MINIMUM PARTNER-SEARCH RADIUS IN A DIAMOND-LATTICE ⟨110⟩ CHANNEL

Result. An ion moves parallel to ⟨110⟩ in a static diamond lattice with cubic lattice parameter a. The smallest search radius that gives it a collision partner at every transverse position is

p_min = 3a/8.

The position that sets this value is the channel centre, which is equidistant from six atomic rows.

1. Premises and conventions

(a) The crystal is infinite and perfect, and its atoms rest on their sites. It is a face-centred cubic (fcc) lattice with a second atom displaced by (a/4)(1,1,1) from each lattice point.

(b) The ion follows a straight line between collisions. Its direction is the unit vector e.

(c) For an atom at displacement Δ from the ion, define

ζ = Δ·e,  p = |Δ − ζe|.

ζ is the distance ahead along the path, and p is the impact parameter.

(d) The atom is a candidate partner if ζ > 0 and p ≤ p_max. The search covers all atoms ahead of the ion.

(e) e is parallel to [110]. The cubic symmetry of the diamond lattice maps all ⟨110⟩ axes onto one another, so one axis suffices.

The ion's charge and mass enter neither ζ nor p. The condition sought is therefore purely geometric.

2. From atoms to rows

Use the orthonormal coordinates

s = (x + y)/√2 along the path,
ξ = (x − y)/√2 and z across it,

and the abbreviation w = a/(2√2).

The three fcc generators and the basis vector become, in the order (s, ξ, z):

(a/2)(1,1,0) → (2w, 0, 0)
(a/2)(1,0,1) → (w, w, a/2)
(a/2)(0,1,1) → (w, −w, a/2)
(a/4)(1,1,1) → (w, 0, a/4)

The first generator has no transverse part. The atoms therefore form rows parallel to the path, with period 2w in each row.

The transverse parts of the other two generators are

g₁ = (w, a/2),  g₂ = (−w, a/2).

They span a plane lattice whose primitive cell has the area

A = |w·a/2 − (−w)·a/2| = wa = a²/(2√2).

Each cell holds two rows:
class A at m g₁ + n g₂,
class B at m g₁ + n g₂ + (0, a/4),
with integers m and n.

For e along [110], p is the distance in the (ξ, z) plane between the ion and the row. Every row has an atom with 0 < ζ ≤ 2w. Hence a partner exists if and only if some row lies within p_max of the ion in this plane.

The task is now a covering problem: find the smallest radius for which discs about all rows cover the plane.

3. The channel centre

Take the point C = (0, 5a/8). Measured from C, the rows lie as follows.

On ξ = 0: z = ±3a/8, then ±5a/8 and farther.
On ξ = ±w: z = ±a/8, then ±7a/8 and farther.
On all other lines: |ξ| ≥ 2w = a/√2, which exceeds 3a/8.

The two nearest rows on ξ = 0 are at distance 3a/8. For the four nearest rows on ξ = ±w,

d² = w² + (a/8)² = a²/8 + a²/64 = 9a²/64,  so d = 3a/8.

Six rows thus share the distance

R = 3a/8,

and every other row is farther away. If p_max < R, no row is within reach of C, and an ion on the channel axis finds no partner however far ahead the search extends.

This proves p_min ≥ 3a/8. It remains to show that no other transverse position requires a larger radius.

4. The hexagons fill the plane

Put the origin at C. The six rows are the corners of the hexagon

|ξ| ≤ w,  |z| ≤ 3a/8 − |ξ|/√2.

At |ξ| = w the second bound is 3a/8 − a/4 = a/8, as required by the corner positions.

Translation by g₁ − g₂ = (2w, 0) sets equal hexagons side by side without a gap. Their common upper edge is a zigzag line. On 0 ≤ ξ ≤ w it is

z = 3a/8 − ξ/√2.

The next layer is displaced by g₁ = (w, a/2). Its lower edge on the same interval is

z = a/2 − 3a/8 + (w − ξ)/√2
  = a/8 + a/4 − ξ/√2
  = 3a/8 − ξ/√2.

The two edges coincide. Reflection ξ → −ξ and translation by 2w extend the match to the whole line. Repeated layers therefore fill the plane, and one hexagon represents all transverse positions.

5. No position in the hexagon needs more than R

Join C to the six corners. This cuts the hexagon into six isosceles triangles, each with two sides of length R meeting at C.

Cut each triangle in half from C to the midpoint M of its outer side. Each half is a right triangle C M V, where V is a row and CV = R is the hypotenuse.

The squared distance from V is a strictly convex function of position. On a triangle, its maximum is therefore attained only at corners. The three corner values are

at V: 0,
at M: VM² < R²,
at C: R².

Every point of the half-triangle is therefore within R of V, and only C is at distance R. Twelve such half-triangles make up the hexagon, so discs of radius R cover the plane.

Together with section 3 this gives

p_min = 3a/8.

Equality suffices because the test p ≤ p_max includes its boundary. With a strict test p < p_max, the radius must exceed 3a/8.

6. The radius taken from an amorphous target

Let N be the atomic density. A common construction for a random target is defined here by a free path N^(−1/3) and a cylinder that contains one atom on average:

N · πp² · N^(−1/3) = 1,
p_am = N^(−1/3)/√π.

The diamond cell holds eight atoms, so N = 8/a³ and N^(−1/3) = a/2. Hence

p_am = a/(2√π),  p_am/p_min = 4/(3√π).

Since 16 < 9π, this ratio is below 1. The amorphous radius fails the requirement of a partner at every transverse position.

The mean number of rows within reach does not reveal this failure. For positions distributed uniformly over the cell, that mean is the disc area per cell divided by A:

n̄ = 2πp²/A.

At p_am it equals (a²/2)/(a²/(2√2)) = √2. The mean exceeds 1, yet C has no row within reach. Overlap of discs elsewhere supplies the excess.

7. Fraction of positions without a partner

The overlaps give the size of the uncovered region. First list the row separations.

Rows of the same class: at least √(w² + a²/4) = √6 a/4.
Rows of different classes: a/4, √3 a/4, then at least 3a/4.

Per cell there is one pair at d₁ = a/4 and there are two pairs at d₂ = √3 a/4.

Restrict p to

√3 a/8 ≤ p ≤ √6 a/8.

Discs then overlap with positive area only for the pairs d₁ and d₂. Three discs cannot share a positive area: two of any three rows belong to the same class, and their discs at most touch.

Two discs of radius p at separation d share two equal circular segments. Each segment is a sector minus a triangle, so the shared area is

L(d) = 2p² arccos(d/(2p)) − d √(p² − d²/4).

Inclusion and exclusion give the covered area per cell as 2πp² − L(d₁) − 2L(d₂). The fraction of transverse positions without a partner is therefore

f = 1 − [2πp² − L(d₁) − 2L(d₂)]/A.

The amorphous radius lies in the stated interval: p_am ≥ √3 a/8 is equivalent to 16 ≥ 3π, and p_am ≤ √6 a/8 to 16 ≤ 6π. Its disc area is πp_am² = a²/4, so

f_am = 1 − √2 + (2√2/a²)[L(d₁) + 2L(d₂)],

with L evaluated at p = p_am.

How does the fraction of positions without a partner fall as the search radius grows? The plot shows f against p/a for straight paths along [110] in the static lattice, with the uncovered area above p = √6 a/8 summed over the half-triangles of section 5. The fraction is still 9.10 % at p_am, and the curve flattens as it approaches zero at p_min = 3a/8.

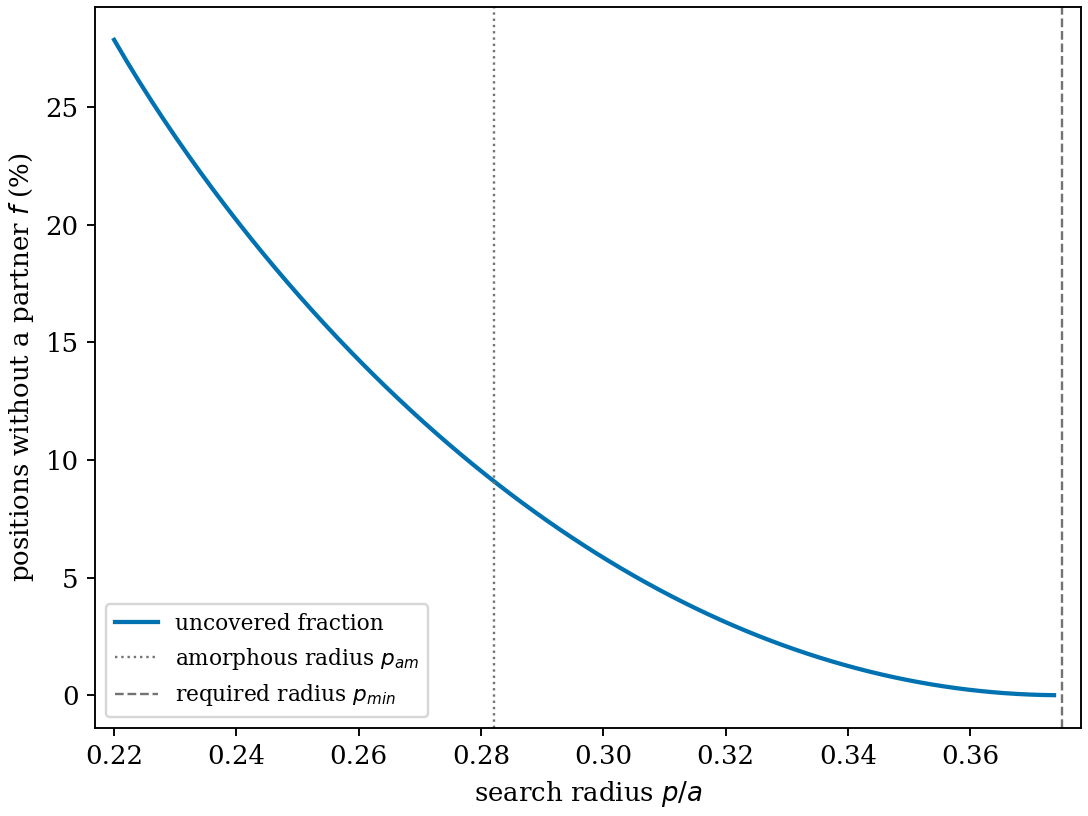

There is also a simple bound on the ion's distance δ from the axis. By the triangle inequality, every row is at least R − δ from the ion. An ion with

δ < R − p_am

therefore has no partner at the amorphous radius.

8. Simultaneous partners on the axis

At p_max = 3a/8 an ion on the axis has several partners at the same distance ahead. The s coordinates in section 2 show which atoms share a plane. Relative to C, the six rows divide into

s = 0 (mod 2w): (0, 3a/8), (±w, a/8),
s = w (mod 2w): (0, −3a/8), (±w, −a/8).

The ion thus meets three atoms at once, at intervals w along the path.

Consider a repulsive central pair force and a straight path at constant speed. The longitudinal impulse from each atom vanishes, because its force component is odd about closest approach. The transverse impulse has magnitude J at p = R and points away from the atom.

For the three atoms at s = 0 the ξ components cancel. The z components add to

−J (3a/8 + a/8 + a/8)/(3a/8) = −5J/3.

The three atoms at s = w give +5J/3. The sum over one row period is zero.

All three partners in a plane must be kept to obtain these impulses. Keeping one of them gives magnitude J instead of 5J/3.

9. Allowance for displacements and rounding

Suppose that each atom is displaced transversely by at most u and that computed impact parameters have an error of at most ε. The nearest undisturbed row is within 3a/8 of the ion. By the triangle inequality, the computed impact parameter of each atom in that row is at most 3a/8 + u + ε.

Hence

p_max = 3a/8 + u + ε

is sufficient for a partner at every transverse position, provided that longitudinal displacements are bounded. The infinite row then still has atoms ahead of the ion.

10. Numerical illustration: boron in a model of silicon

A boron ion moves along [110] in a model silicon crystal: a static diamond lattice with an assumed lattice parameter a = 0.54 nm. The numbers below belong to this model.

Atomic density:
N = 8/a³ = 5.08 × 10²² cm⁻³.

Required search radius:
p_min = 3a/8 = 0.203 nm.

Amorphous radius:
p_am = N^(−1/3)/√π = 0.152 nm = 0.282 a.

Shortfall:
p_min − p_am = 0.0502 nm.

With the amorphous radius, a boron ion closer to the axis than this shortfall finds no partner. For entry positions uniform over the transverse cell and straight paths along [110], the fraction without a partner is

f_am = 9.10 %.

With p_max = 3a/8 this fraction is zero, and a boron ion on the axis meets three partners every w = 0.191 nm.